## Image impedance of an acoustic ladder: a wrong attempt and its repair

### Model and problem

Each resonator is modelled as a lossless Butterworth–Van Dyke circuit, a static capacitance $C_0$ in parallel with a series branch $L_m$, $C_m$. With time dependence $e^{j\omega t}$ and $\omega=2\pi f$, its impedance is

$$
Z_{\rm res}=\frac{1}{j\omega C_0}\,\frac{\omega_s^2-\omega^2}{\omega_p^2-\omega^2},\qquad
\omega_s^2=\frac{1}{L_mC_m},\qquad \omega_p^2=\omega_s^2\left(1+\frac{C_m}{C_0}\right).
$$

The series arm has static capacitance $C_{0s}$, with $f_s=f_0$ and $f_p=(1+\delta)f_0$. The shunt arm has static capacitance $C_{0p}$, with $f_p=f_0$ and $f_s=(1-\delta)f_0$. Both arms thus have the pole-zero spacing $\delta f_0$, where $0<\delta<1$. With $x=f/f_0$, the series impedance and shunt admittance are

$$
Z=\frac{1}{j\omega C_{0s}}\,\frac{1-x^2}{(1+\delta)^2-x^2},\qquad
Y=j\omega C_{0p}\,\frac{1-x^2}{(1-\delta)^2-x^2}. \tag{1}
$$

Their poles at $x=1\pm\delta$ are the transmission notches.

A half-section is a series $Z$ followed by a shunt $Y$. Joined to its mirror image, it forms a T section. With $p=ZY$, the chain (ABCD) matrix of this section is

$$
T=\begin{pmatrix}1+2p&2Z(1+p)\\ 2Y&1+2p\end{pmatrix}. \tag{2}
$$

The filter consists of two T sections, eight resonators in all. Its matrix $T^2$ has both diagonal elements equal to $a=1+8p+8p^2$. The upper off-diagonal element is $jb=4Z(1+p)(1+2p)$ and the lower one is $jc=4Y(1+2p)$, with $a$, $b$ and $c$ real. Between a source and a load of resistance $R$, the transmission is $S_{21}=2/[2a+j(b/R+cR)]$. The insertion loss in decibels is therefore

$$
L=10\log_{10}\left[a^2+\tfrac14\left(\frac bR+cR\right)^2\right]\ \ge\ 20\log_{10}|a|. \tag{3}
$$

The problem is to match an AlN ladder at $f_0$ = 1.9 GHz to $R$ = 50 Ω, with a far-out rejection of at least 20 dB. Far-out rejection means the insertion loss many spacings $\delta f_0$ away from $f_0$. We assume $\delta$ = 0.025, so the numerical results are those of the model. A proposed layout has $C_{0s}=4C_{0p}$. What are its capacitances, and does it meet the target?

### The wrong attempt

**The following argument is wrong, and so is its verdict.**

1. For small $\delta$, the midband image impedance is $R_0=1/(\omega_0\sqrt{C_{0s}C_{0p}})$. Setting $R_0=R$ fixes the geometric mean $\bar C=\sqrt{C_{0s}C_{0p}}$ at 1.68 pF.
2. The layout then has $C_{0s}=2\bar C$ = 3.35 pF and $C_{0p}=\bar C/2$ = 0.838 pF.
3. Ladders with the same $f_0$, $\delta$ and $R_0$ have the same response, so both capacitances may be replaced by $\bar C$ when the rejection is calculated.
4. Far from resonance the arms act as capacitors. Then $Z=1/(j\omega\bar C)$ and $Y=j\omega\bar C$, giving $p=1$ and $a=17$.
5. By Eq. (3), the rejection is at least $20\log_{10}17$ = 24.6 dB.

**Wrong answer:** the layout meets the target with 4.6 dB to spare, as does any other split of the same capacitance product.

### The symptom

Insert the capacitances of line 2 into Eqs. (1) and (3) at a test frequency of 2.4 GHz, which lies 10.5 spacings above $f_0$. The insertion loss is 11.0 dB, below both the claimed minimum and the target.

A limiting case exposes the error without numbers. Replace $C_{0s}$ by $kC_{0s}$ and $C_{0p}$ by $C_{0p}/k$, which leaves $R_0$ unchanged. As $k\to\infty$ at any frequency other than the notches, the series arms become short circuits and the shunt arms become open circuits. The filter turns into a through connection with $L=0$, yet the attempt still credits it with 24.6 dB.

A check at $f_0$ cannot reveal the mistake. There $Z=Y=0$, so $T$ is the unit matrix and $S_{21}=1$ for every split.

### The faulty line

Line 3 is at fault. The substitution just made divides both $Z$ and $Y$ by $k$. It preserves the quotient $Z/Y$ but divides the product $p$ by $k^2$, and $p$ determines $a$. Two capacitances are two design variables, and fixing $R_0$ leaves free the ratio

$$
r=\frac{C_{0p}}{C_{0s}}.
$$

Line 3 silently sets $r=1$, whereas the layout has $r=1/4$.

### The mended derivation

**The product sets the match.** The image impedance $Z_I$ of a symmetric section is the load impedance that reappears at its input. Its square is the quotient of the off-diagonal elements in Eq. (2), $T_{12}/T_{21}$. With Eq. (1),

$$
Z_I^2=\frac ZY(1+p)=\frac{1+p}{\omega^2C_{0s}C_{0p}}\,
\frac{x^2-(1-\delta)^2}{(1+\delta)^2-x^2}. \tag{4}
$$

The common zero of $Z$ and $Y$ has cancelled in the quotient. As $x\to1$, $p$ vanishes and the last fraction tends to $(2-\delta)/(2+\delta)$. Hence

$$
Z_I(f_0)=R_0\sqrt{\frac{2-\delta}{2+\delta}}=R_0\left[1-\frac\delta2+O(\delta^2)\right],\qquad
\boxed{R_0=\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}}} \tag{5}
$$

For equal small spacings, the midband image impedance is $R_0$, and line 1 stands. With $R_0=R$ and the assumed $\delta$, Eq. (5) gives 49.4 Ω, independent of $r$.

**The ratio sets the rejection.** Multiplying the two expressions in Eq. (1) gives

$$
p=r\,g(x),\qquad g(x)=\frac{(1-x^2)^2}{[(1+\delta)^2-x^2][(1-\delta)^2-x^2]}, \tag{6}
$$

and subtraction shows that

$$
g(x)-1=\frac{\delta^2(2x^2+2-\delta^2)}{[(1+\delta)^2-x^2][(1-\delta)^2-x^2]}.
$$

Outside the notches, for $x<1-\delta$ or $x>1+\delta$, numerator and denominator are both positive, so $p>r$. Since $a$ increases with $p$ for positive $p$, Eq. (3) gives a floor for the loss throughout these two ranges:

$$
L>L_{\rm floor}=20\log_{10}(1+8r+8r^2). \tag{7}
$$

The floor contains $r$ and does not contain $R_0$. In the limit $\delta\to0$ at fixed $x\ne1$, we have $p\to r$ and, with $R_0=R$,

$$
\frac bR+cR\to4\sqrt r\,(1+2r)\left(x-\frac{1+r}{x}\right).
$$

This vanishes at $x=\sqrt{1+r}$, so in that limit the loss reaches the floor.

**Both conditions together.** For a target $L_t$ in decibels, put $G=10^{L_t/20}$. Since $1+8r+8r^2=2(1+2r)^2-1$, the target is guaranteed outside the notches, with $R_0=R$, by

$$
r\ge r_{\min}=\frac12\left(\sqrt{\frac{G+1}{2}}-1\right),\qquad
C_{0s}=\frac{1}{\omega_0R\sqrt r},\qquad C_{0p}=\frac{\sqrt r}{\omega_0R}. \tag{8}
$$

**The cost in bandwidth.** By Eqs. (4) and (6), the image passband, where $Z_I$ is real and nonzero, is the range $-1<p\le0$. Put $x=1+\delta\xi$ and let $\delta\to0$. Then $p\to r\xi^2/(\xi^2-1)$, and the edges $p=-1$ lie at $\xi=\pm1/\sqrt{1+r}$. To leading order in $\delta$, the image bandwidth is

$$
B=\frac{2\delta f_0}{\sqrt{1+r}}. \tag{9}
$$

Raising $r$ at fixed $\delta$ therefore raises the floor and narrows the passband.

### The size of the error

All four designs in the table have $R_0$ = 50 Ω at 1.9 GHz. The loss at the test frequency comes from the equality in Eq. (3), and the other entries come from Eqs. (7)–(9).

| Design | $r$ | $C_{0s}$ (pF) | $C_{0p}$ (pF) | $L_{\rm floor}$ (dB) | $L$ at 2.4 GHz (dB) | $B$ (MHz) |
|---|---|---|---|---|---|---|
| Proposed layout | 1/4 | 3.35 | 0.838 | 10.9 | 11.0 | 85.0 |
| Floor at the target | 0.673 | 2.04 | 1.37 | 20.0 | 20.2 | 73.5 |
| Equal capacitances | 1 | 1.68 | 1.68 | 24.6 | 24.9 | 67.2 |
| Capacitances exchanged | 4 | 0.838 | 3.35 | 44.1 | 46.0 | 42.5 |

For the proposed layout, $1+8r+8r^2$ equals $7/2$, where the attempt used 17. The attempt overstates the floor by $20\log_{10}(34/7)$ = 13.7 dB, and so understates the bound on transmitted power by a factor of 23.6. At 2.4 GHz the layout misses the target by 9.0 dB. Any ratio $r\ge r_{\min}$ repairs it.

The plot below shows the floor of Eq. (7) and the loss at 2.4 GHz against $r$, with $R_0$ = 50 Ω and $\delta$ = 0.025 held fixed and with points marking the floors of the four designs. The attempt claims 24.6 dB for every split, but the true floor rises with $r$ and agrees with that claim only at $r=1$. It crosses the target at $r_{\min}$ = 0.673, well to the right of the proposed layout at $r=1/4$.

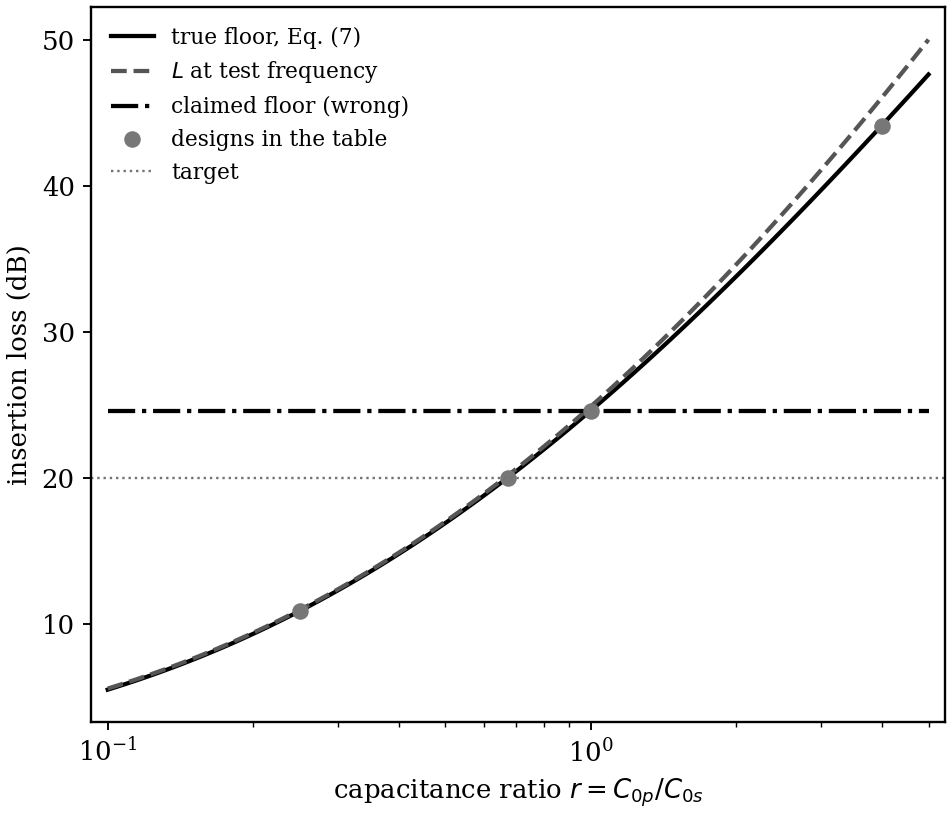

To convert capacitances into areas, treat each resonator as an ideal parallel-plate capacitor, $C_0=\varepsilon_0\varepsilon_rS/t$, with area $S$ and an assumed thickness $t$ = 2 µm in both arms. For $\varepsilon_r$ take the compiled static dielectric constant of AlN along the $c$ axis, 9.21 (Feneberg 2013). In this model the proposed layout needs 0.0822 mm² per series resonator and 0.0205 mm² per shunt resonator. Exchanging the two areas, with the resonance frequencies of each arm held fixed, preserves the total area and the midband image impedance. It raises the floor from 10.9 dB to 44.1 dB and, by Eq. (9), halves the image bandwidth.